\section{Inferring a Friedrich--Wintgen state from two leaky spectra}

A polymer ridge on a lithium niobate film is periodic along its axis. At one fixed Bloch wavenumber it has two resonances that leak sideways into the film. The task is to infer their frequencies, their leakage rates and their coupling from two spectra. In one of them the narrow resonance has no leakage within the measurement bound.

\subsection{Data and task}

A resonance with complex frequency $\omega-i\gamma$ has an amplitude that varies as $e^{-i\omega t-\gamma t}$, so $\gamma$ is an amplitude decay rate. All frequencies and rates are stated in GHz, after division by $2\pi$. Frequencies are counted from a fixed optical reference. The subscripts $n$ and $b$ denote the narrow and the broad resonance of a spectrum.

The following values are made up for this exercise and rounded as data are. Settings A and B are two ridge widths.

\begin{center}
\begin{tabular}{lcccc}
\hline
Setting & $\omega_n$ & $\omega_b$ & $\gamma_n$ & $\gamma_b$ \\
\hline
A & 84.7 & 139.3 & 0.000 & 20.0 \\
B & 91.5 & 170.5 & 1.07 & 18.9 \\
\hline
\end{tabular}
\end{center}

The standard uncertainties are $\sigma_f=0.1$ GHz for each frequency, $\sigma_b=0.1$ GHz for each broad rate and $\sigma_n=0.01$ GHz for the narrow rate at B. These errors are independent. The narrow rate at A is known to be at most 0.001 GHz.

Find the uncoupled frequencies $\omega_1,\omega_2$ at setting A, the separate decay rates $\gamma_1,\gamma_2$ and the coupling $K$, with their errors.

\subsection{Model and lossless condition}

The premises are as follows. The cross-section, including the permittivity tensor of the film, is mirror symmetric. Both resonances have the same lateral parity, and one film wave is open on each side. Parity ties the outgoing amplitudes on the left and right together, so there is one shared channel. Absorption, scattering and all other radiation are absent from the model. The phases of the mode amplitudes $a_1,a_2$ are chosen so that both radiate in phase, and $K$ is assumed real in this choice. Between A and B, $\omega_1$ and $\omega_2$ change, while $\gamma_1,\gamma_2>0$ and $K$ are assumed fixed.

With $|a_1|^2+|a_2|^2$ as the stored energy, the outgoing amplitude is
\begin{equation}
s=\sqrt{2\gamma_1}\,a_1+\sqrt{2\gamma_2}\,a_2 .
\label{eq:out}
\end{equation}
Without an incoming wave the stored energy falls at the rate $|s|^2$. This fixes the anti-Hermitian part of the evolution $\dot a=-iHa$:
\begin{equation}
H=\begin{pmatrix}\omega_1&K\\K&\omega_2\end{pmatrix}
-i\begin{pmatrix}\gamma_1&\sqrt{\gamma_1\gamma_2}\\ \sqrt{\gamma_1\gamma_2}&\gamma_2\end{pmatrix}.
\label{eq:H}
\end{equation}

An eigenstate with a real frequency keeps its energy, hence $s=0$ and $a\propto(\sqrt{\gamma_2},-\sqrt{\gamma_1})$. The second matrix in \eqref{eq:H} annihilates this vector. The two rows of the eigenvalue equation then give
\begin{equation}
\omega_0=\omega_1-K\sqrt{\gamma_1/\gamma_2}
=\omega_2-K\sqrt{\gamma_2/\gamma_1}.
\label{eq:omega0}
\end{equation}
Equating the two expressions and multiplying by $\sqrt{\gamma_1\gamma_2}$ yields the Friedrich--Wintgen condition
\begin{equation}
K(\gamma_1-\gamma_2)=\sqrt{\gamma_1\gamma_2}\,(\omega_1-\omega_2).
\label{eq:FW}
\end{equation}
Conversely, if \eqref{eq:FW} holds, the two expressions in \eqref{eq:omega0} agree and the vector is a lossless eigenstate.

\subsection{What one spectrum determines}

Let $\delta=\omega_1-\omega_2$ and $G=\gamma_1+\gamma_2$, let $\kappa$ be twice the coupling, so that $K=\kappa/2$, and define two real vectors,
\begin{equation}
\mathbf u=(\delta,\,\kappa),\qquad
\mathbf g=(\gamma_1-\gamma_2,\,2\sqrt{\gamma_1\gamma_2}),\qquad |\mathbf g|=G .
\label{eq:vectors}
\end{equation}
Condition \eqref{eq:FW} states that $\mathbf u$ and $\mathbf g$ are collinear.

Write $X=\omega_b-\omega_n$ and $Y=\gamma_b-\gamma_n$. The squared difference of the eigenvalues is $(\operatorname{tr}H)^2-4\det H$, so
\begin{equation}
(X-iY)^2=|\mathbf u|^2-G^2-2i\,\mathbf u\cdot\mathbf g .
\label{eq:split}
\end{equation}
The trace also gives $G=\gamma_b+\gamma_n$. The imaginary part of \eqref{eq:split} gives the component of $\mathbf u$ along $\mathbf g$, and the real part gives $|\mathbf u|^2=X^2+4\gamma_b\gamma_n$. Therefore
\begin{equation}
u_\parallel=\frac{XY}{G},\qquad
u_\perp^2=|\mathbf u|^2-u_\parallel^2
=\frac{4\gamma_b\gamma_n(X^2+G^2)}{G^2}.
\label{eq:components}
\end{equation}

At A take $\gamma_n=0$ first, and let $S$ be the value of $X$ there. Then $u_\parallel=S$ and $u_\perp=0$. Let $\theta$, with $0<\theta<\pi$, be the angle from the $\delta$ axis to $\mathbf g$. Then
\begin{equation}
\delta_A=S\cos\theta,\qquad \kappa=S\sin\theta,\qquad
\gamma_{1,2}=\frac{G}{2}(1\pm\cos\theta).
\label{eq:family}
\end{equation}
Every such $\theta$ gives $|\mathbf u|=S$ and $\mathbf u\cdot\mathbf g=SG$, hence the same two complex frequencies. Spectrum A therefore leaves one parameter open, and spectrum B has to supply it.

\subsection{Inversion with the second spectrum}

Call mode 1 the one whose frequency rises relative to the other from A to B. Then $\Delta=\delta_B-\delta_A>0$. Since $K$ is fixed, $\mathbf u_B-\mathbf u_A$ points along the positive $\delta$ axis. Choose the sense of the perpendicular direction so that the unit vector of the $\delta$ axis has components $(\cos\theta,\sin\theta)$ along and perpendicular to $\mathbf g$. From here on, $X$, $Y$, $\gamma_b$ and $\gamma_n$ refer to B, and $G_B=\gamma_b+\gamma_n$. With
\begin{equation}
p=\frac{XY}{G_B}-S,\qquad
t=\frac{2}{G_B}\sqrt{\gamma_b\gamma_n(X^2+G_B^2)},
\label{eq:pt}
\end{equation}
the difference vector obeys $p=\Delta\cos\theta$ and $t=\Delta\sin\theta$, so
\begin{equation}
\Delta=\sqrt{p^2+t^2},\qquad \cos\theta=p/\Delta,\qquad \sin\theta=t/\Delta .
\label{eq:theta}
\end{equation}

The data give $S=54.6$ GHz and $X=79.0$ GHz. The rate sums are 20.00 GHz at A and 19.97 GHz at B. They differ by less than the standard uncertainty of their difference, which is consistent with fixed $\gamma_1$ and $\gamma_2$. Equation \eqref{eq:pt} yields $p=15.93$ GHz and $t=36.70$ GHz. Hence $\Delta=40.01$ GHz and $\theta=66.5^\circ$.

Equation \eqref{eq:family}, with $G$ from A, now gives
\begin{equation}
\gamma_1=13.98\ \text{GHz},\quad
\gamma_2=6.02\ \text{GHz},\quad
K=25.04\ \text{GHz}.
\label{eq:rates}
\end{equation}
The trace fixes the mean of $\omega_1$ and $\omega_2$ at A as $(\omega_n+\omega_b)/2$. Adding and subtracting $\delta_A/2$ gives $\omega_1=122.9$ GHz and $\omega_2=101.1$ GHz.

To check the inversion, insert these parameters into \eqref{eq:H} with the detuning $\delta_A+\Delta$. The eigenvalues have a splitting of 79.0 GHz and a narrow rate of 1.07 GHz. The data at B are 79.0 and 1.07 GHz.

Spectrum B selects one $\theta$ from the family \eqref{eq:family} that spectrum A leaves open. The plot shows this as the narrow rate against the splitting when the detuning rises from its value at A, with $S=54.6$ GHz and $G=20.0$ GHz held fixed, for the inferred $\theta=66.5^\circ$ and for 50$^\circ$ and 80$^\circ$. All three curves start at the lossless point A, but only the one for the inferred $\theta$ passes through the data at B.

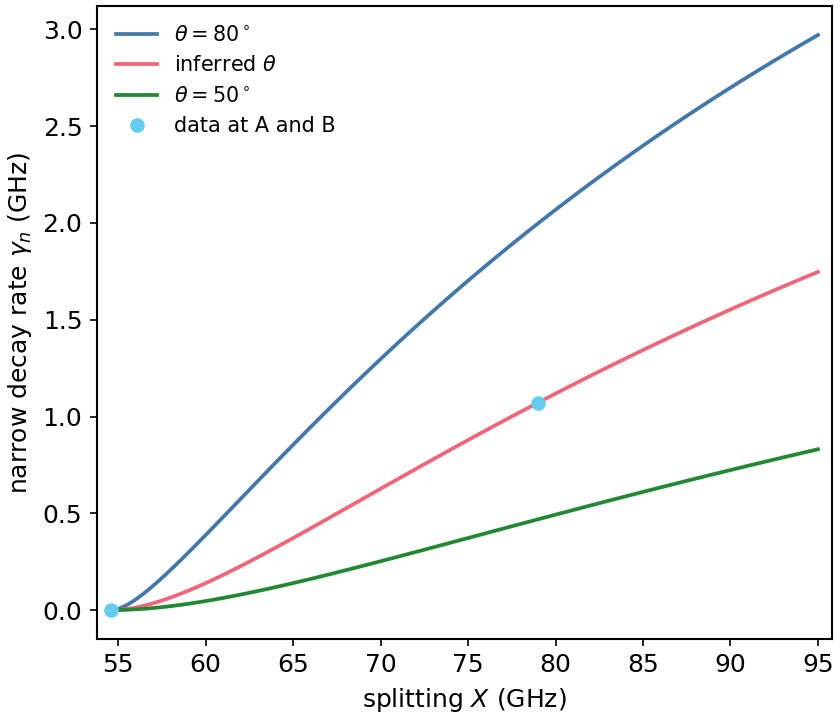

\subsection{Propagation of the measured errors}

To first order, \eqref{eq:theta} gives
\begin{equation}
d\theta=\frac{p\,dt-t\,dp}{\Delta^2}.
\label{eq:dtheta}
\end{equation}
Differentiating \eqref{eq:pt} supplies the sensitivities to the two splittings,
\begin{equation}
\theta_S=\frac{t}{\Delta^2},\qquad
\theta_X=\frac{t}{\Delta^2}\left(\frac{pX}{X^2+G_B^2}-\frac{Y}{G_B}\right),
\label{eq:sensSX}
\end{equation}
and to the two rates at B,
\begin{align}
\theta_b&=\frac{t}{\Delta^2}\left[
p\left(\frac1{2\gamma_b}-q\right)-\frac{2X\gamma_n}{G_B^2}\right],
\label{eq:sensb}\\
\theta_n&=\frac{t}{\Delta^2}\left[
p\left(\frac1{2\gamma_n}-q\right)+\frac{2X\gamma_b}{G_B^2}\right],
\quad q=\frac{X^2}{G_B(X^2+G_B^2)} .
\label{eq:sensn}
\end{align}
Each splitting is a difference of two frequencies and has variance $v=2\sigma_f^2$. Thus
\begin{equation}
\sigma_\theta^2=v(\theta_S^2+\theta_X^2)
+\sigma_b^2\theta_b^2+\sigma_n^2\theta_n^2 ,
\label{eq:sigtheta}
\end{equation}
which gives $\sigma_\theta=0.31^\circ$.

The splitting $S$ enters $K$ and $\delta_A$ both directly and through $\theta$, with covariance $v\theta_S$. Equation \eqref{eq:family} therefore leads to
\begin{align}
\sigma_K^2&=\tfrac14\left[v\sin^2\theta+S^2\cos^2\theta\,\sigma_\theta^2
+2vS\theta_S\sin\theta\cos\theta\right],
\label{eq:sigK}\\
\sigma_\delta^2&=v\cos^2\theta+S^2\sin^2\theta\,\sigma_\theta^2
-2vS\theta_S\sin\theta\cos\theta .
\label{eq:sigdelta}
\end{align}
The rate sum at A is independent of $\theta$, so
\begin{equation}
\sigma_{\gamma_{1,2}}^2=\tfrac14(1\pm\cos\theta)^2\sigma_b^2
+\frac{G^2}{4}\sin^2\theta\,\sigma_\theta^2 .
\label{eq:siggamma}
\end{equation}
The sum and the difference of two frequencies with equal independent errors are uncorrelated. For $\omega_1$ and $\omega_2$ this gives $\sigma_\omega^2=\sigma_f^2/2+\sigma_\delta^2/4$.

\subsection{Error from an imperfect null}

The bound on the narrow rate at A permits a small perpendicular component $\tau$ of $\mathbf u_A$, of either sign. By \eqref{eq:components}, $\gamma_n$ is proportional to $\tau^2$ at leading order, so a small rate can hide a larger $\tau$. Inserting the data of A and the bound of 0.001 GHz gives $|\tau|\le0.82$ GHz.

The perpendicular part of $\mathbf u_B-\mathbf u_A$ is now $t-\tau$. Projecting $\mathbf u_A=(S,\tau)$ on the two original axes gives
\begin{equation}
\kappa=S\sin\theta-\tau\cos\theta,\qquad
\delta_A=S\cos\theta+\tau\sin\theta .
\label{eq:offset}
\end{equation}
Changes of $u_\parallel$ and $G$ at A are of order $\tau^2$. With $d\theta=-p\tau/\Delta^2=-\tau\cos\theta/\Delta$, the first-order shifts are
\begin{align}
dK&=-\tfrac12\tau\cos\theta\left(1+\frac{S\cos\theta}{\Delta}\right),
\label{eq:nullK}\\
d\delta_A&=\tau\sin\theta\left(1+\frac{S\cos\theta}{\Delta}\right),
\label{eq:nulldelta}\\
d\gamma_1&=-d\gamma_2=\frac{G\tau\sin\theta\cos\theta}{2\Delta}.
\label{eq:nullgamma}
\end{align}
The mean frequency is unaffected, so $\omega_1$ and $\omega_2$ shift by $\pm d\delta_A/2$. The table keeps these bounds apart from the standard uncertainties, because $\tau$ is a bounded offset with unknown sign. All entries are in GHz.

\begin{center}
\begin{tabular}{lccc}
\hline
Parameter & Value & Standard uncertainty & Bound from null \\
\hline
$\gamma_1$ & 13.98 & 0.09 & 0.08 \\
$\gamma_2$ & 6.02 & 0.06 & 0.08 \\
$K$ & 25.04 & 0.11 & 0.25 \\
$\omega_1$ at A & 122.87 & 0.14 & 0.58 \\
$\omega_2$ at A & 101.13 & 0.14 & 0.58 \\
\hline
\end{tabular}
\end{center}

For $K$, $\omega_1$ and $\omega_2$ the bound from the null exceeds the standard uncertainty. The detuning at which \eqref{eq:FW} holds is $\delta_0=\kappa\cot\theta$. With \eqref{eq:offset}, setting A misses it by
\begin{equation}
\delta_A-\delta_0=\frac{\tau}{\sin\theta},
\label{eq:miss}
\end{equation}
which is at most 0.90 GHz in magnitude when evaluated at the inferred $\theta$. Because the leakage is quadratic in $\tau$ while the inferred parameters shift linearly, reducing the bound on $\gamma_n$ by a factor of four halves the null error at leading order.